# Line breaks: response of the Rice density

**Question.** A model tin-oxide line has blur $s=$ 2 nm (Gaussian standard deviation), assumed mean width $w=$ 12 nm and assumed width deviation $S=$ 2 nm. How does the density of pinch-offs respond to a change of blur, mean width, width deviation or dose, each made separately?

**Premises**

- The local width $W(y)$ is a stationary Gaussian process with mean $w$, variance $S^2$ and autocorrelation $\rho(y)=e^{-y^2/(4s^2)}$.
- A pinch-off is a downward crossing of $W=0$; negative $W$ denotes a gap.
- $\nu$ is the mean number of pinch-offs per unit length of line.

**Result**

- $\rho'(0)=0$, so $W$ and $W'$ at the same point are uncorrelated and, being jointly Gaussian, independent.
- $\operatorname{Var}W'=-S^2\rho''(0)=S^2/(2s^2)$.
- Rice: density of $W$ at zero, times the mean downward slope:

$$\nu=\frac{e^{-w^2/(2S^2)}}{\sqrt{2\pi}\,S}\cdot\frac{S}{\sqrt2\,s\,\sqrt{2\pi}}=\frac{e^{-B}}{2\pi\sqrt2\,s},\qquad B=\frac{w^2}{2S^2}.$$

Here $B=$ 18 and $\nu=$ 0.857 per metre.

**What is held fixed when the blur changes?**

- Case 1: $S$ fixed.
- Case 2: raw noise fixed. Let the width fluctuation be white noise of strength $A$ along $y$, smoothed by a unit-area Gaussian of deviation $s$. Its covariance is $A\,e^{-y^2/(4s^2)}/(2\sqrt\pi\,s)$. This has the stated $\rho$, and $S^2=A/(2\sqrt\pi\,s)$. Hence $B\propto s$.

**Reasoning first**

Use $\ln\nu=-B-\ln s+\text{const}$. For a small relative change $\delta$ of one parameter, $\Delta\ln\nu\approx g\,\delta$:

1. Blur up, $S$ fixed: the width varies more slowly along the line, so there are fewer crossings. $g=-1$.
2. Blur up, $A$ fixed: slower variation and smaller $S$. Both lower $\nu$. $g=-(1+B)$.
3. Mean width down: zero lies closer to the mean, so $\nu$ rises. $g=-2B$, with $\delta<0$.
4. Width deviation up: $\nu$ rises. $g=+2B$.
5. Dose $D$ up, with the premise $S^2\propto1/D$ and $w,s$ fixed: $B\propto D$, so $\nu$ falls. $g=-B$.

**Then calculation**

Primes mark changed values. The full ratios $r=\nu'/\nu$ are

1. $r=s/s'$
2. $r=(s/s')\,e^{-B(s'/s-1)}$
3. $r=e^{(w^2-w'^2)/(2S^2)}$
4. $r=e^{B(1-S^2/S'^2)}$
5. $r=e^{-B(D'/D-1)}$

| Change | $g\,\delta$ | $\ln r$ | $r$ | $\nu'$ (1/m) |
|---|---|---|---|---|
| 1. $s'=$ 3 nm, $S$ fixed | −0.500 | −0.405 | 0.667 | 0.571 |
| 2. $s'=$ 3 nm, $A$ fixed | −9.50 | −9.41 | 8.23 × 10⁻⁵ | 7.05 × 10⁻⁵ |
| 3. $w'=$ 11 nm | 3 | 2.88 | 17.7 | 15.2 |
| 4. $S'=$ 2.2 nm | 3.60 | 3.12 | 22.7 | 19.5 |
| 5. $D'/D=$ 1.2 | −3.60 | −3.60 | 0.0273 | 0.0234 |

**Reading the table**

- All five signs agree with the reasoning.
- Row 5 agrees in size too, since $\ln\nu$ is linear in $D$. The other rows differ from $g\,\delta$ by the curvature of $\ln\nu$.
- Rows 1 and 2 share the same new blur. Their ratio is $e^{-B(s'/s-1)}=$ 1.23 × 10⁻⁴, the effect of the smaller $S$ alone.

The five changes are compared here at equal relative size: $r$ is plotted against the ratio of new to old value, each parameter varied separately from $s=$ 2 nm, $w=$ 12 nm and $S=$ 2 nm. Mean width and width deviation act most strongly, in opposite directions, while blur at fixed $S$ hardly matters. Blur at fixed $A$ nearly follows the dose curve, from which it differs only by the factor $s/s'$.

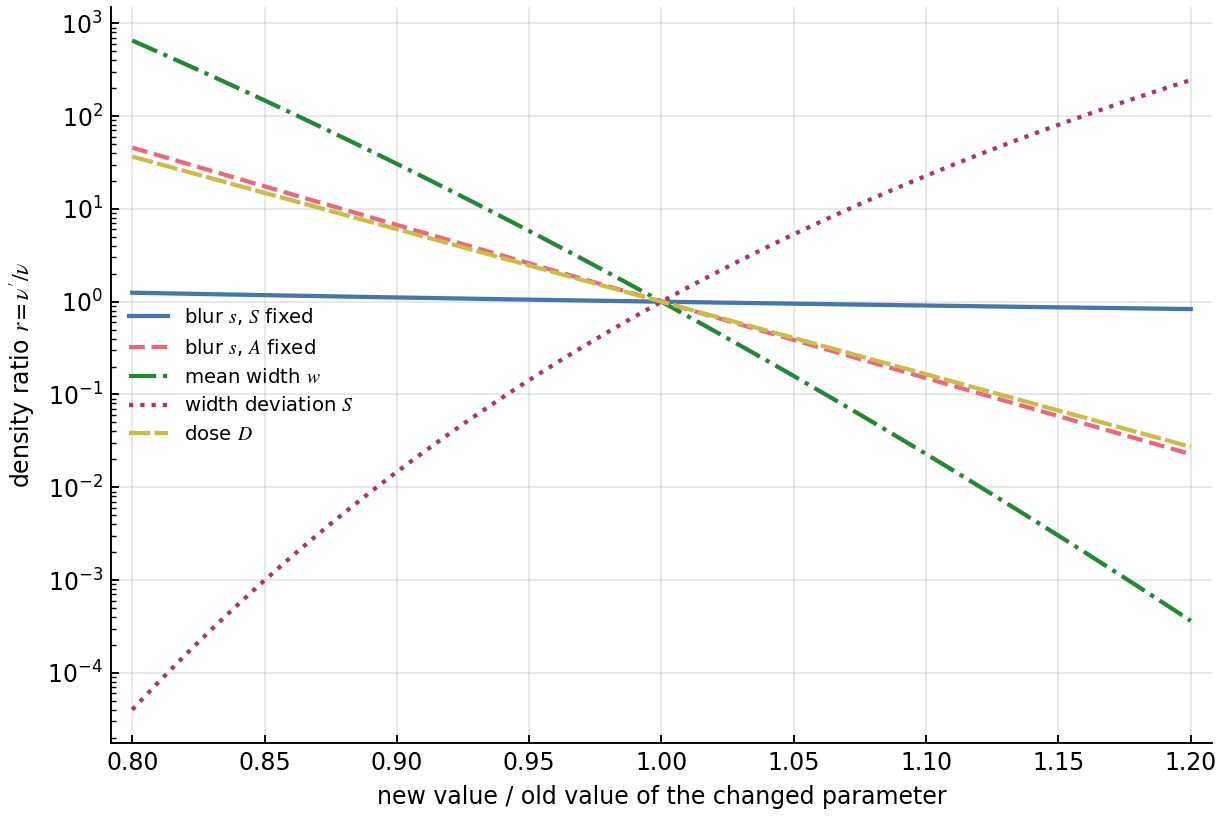

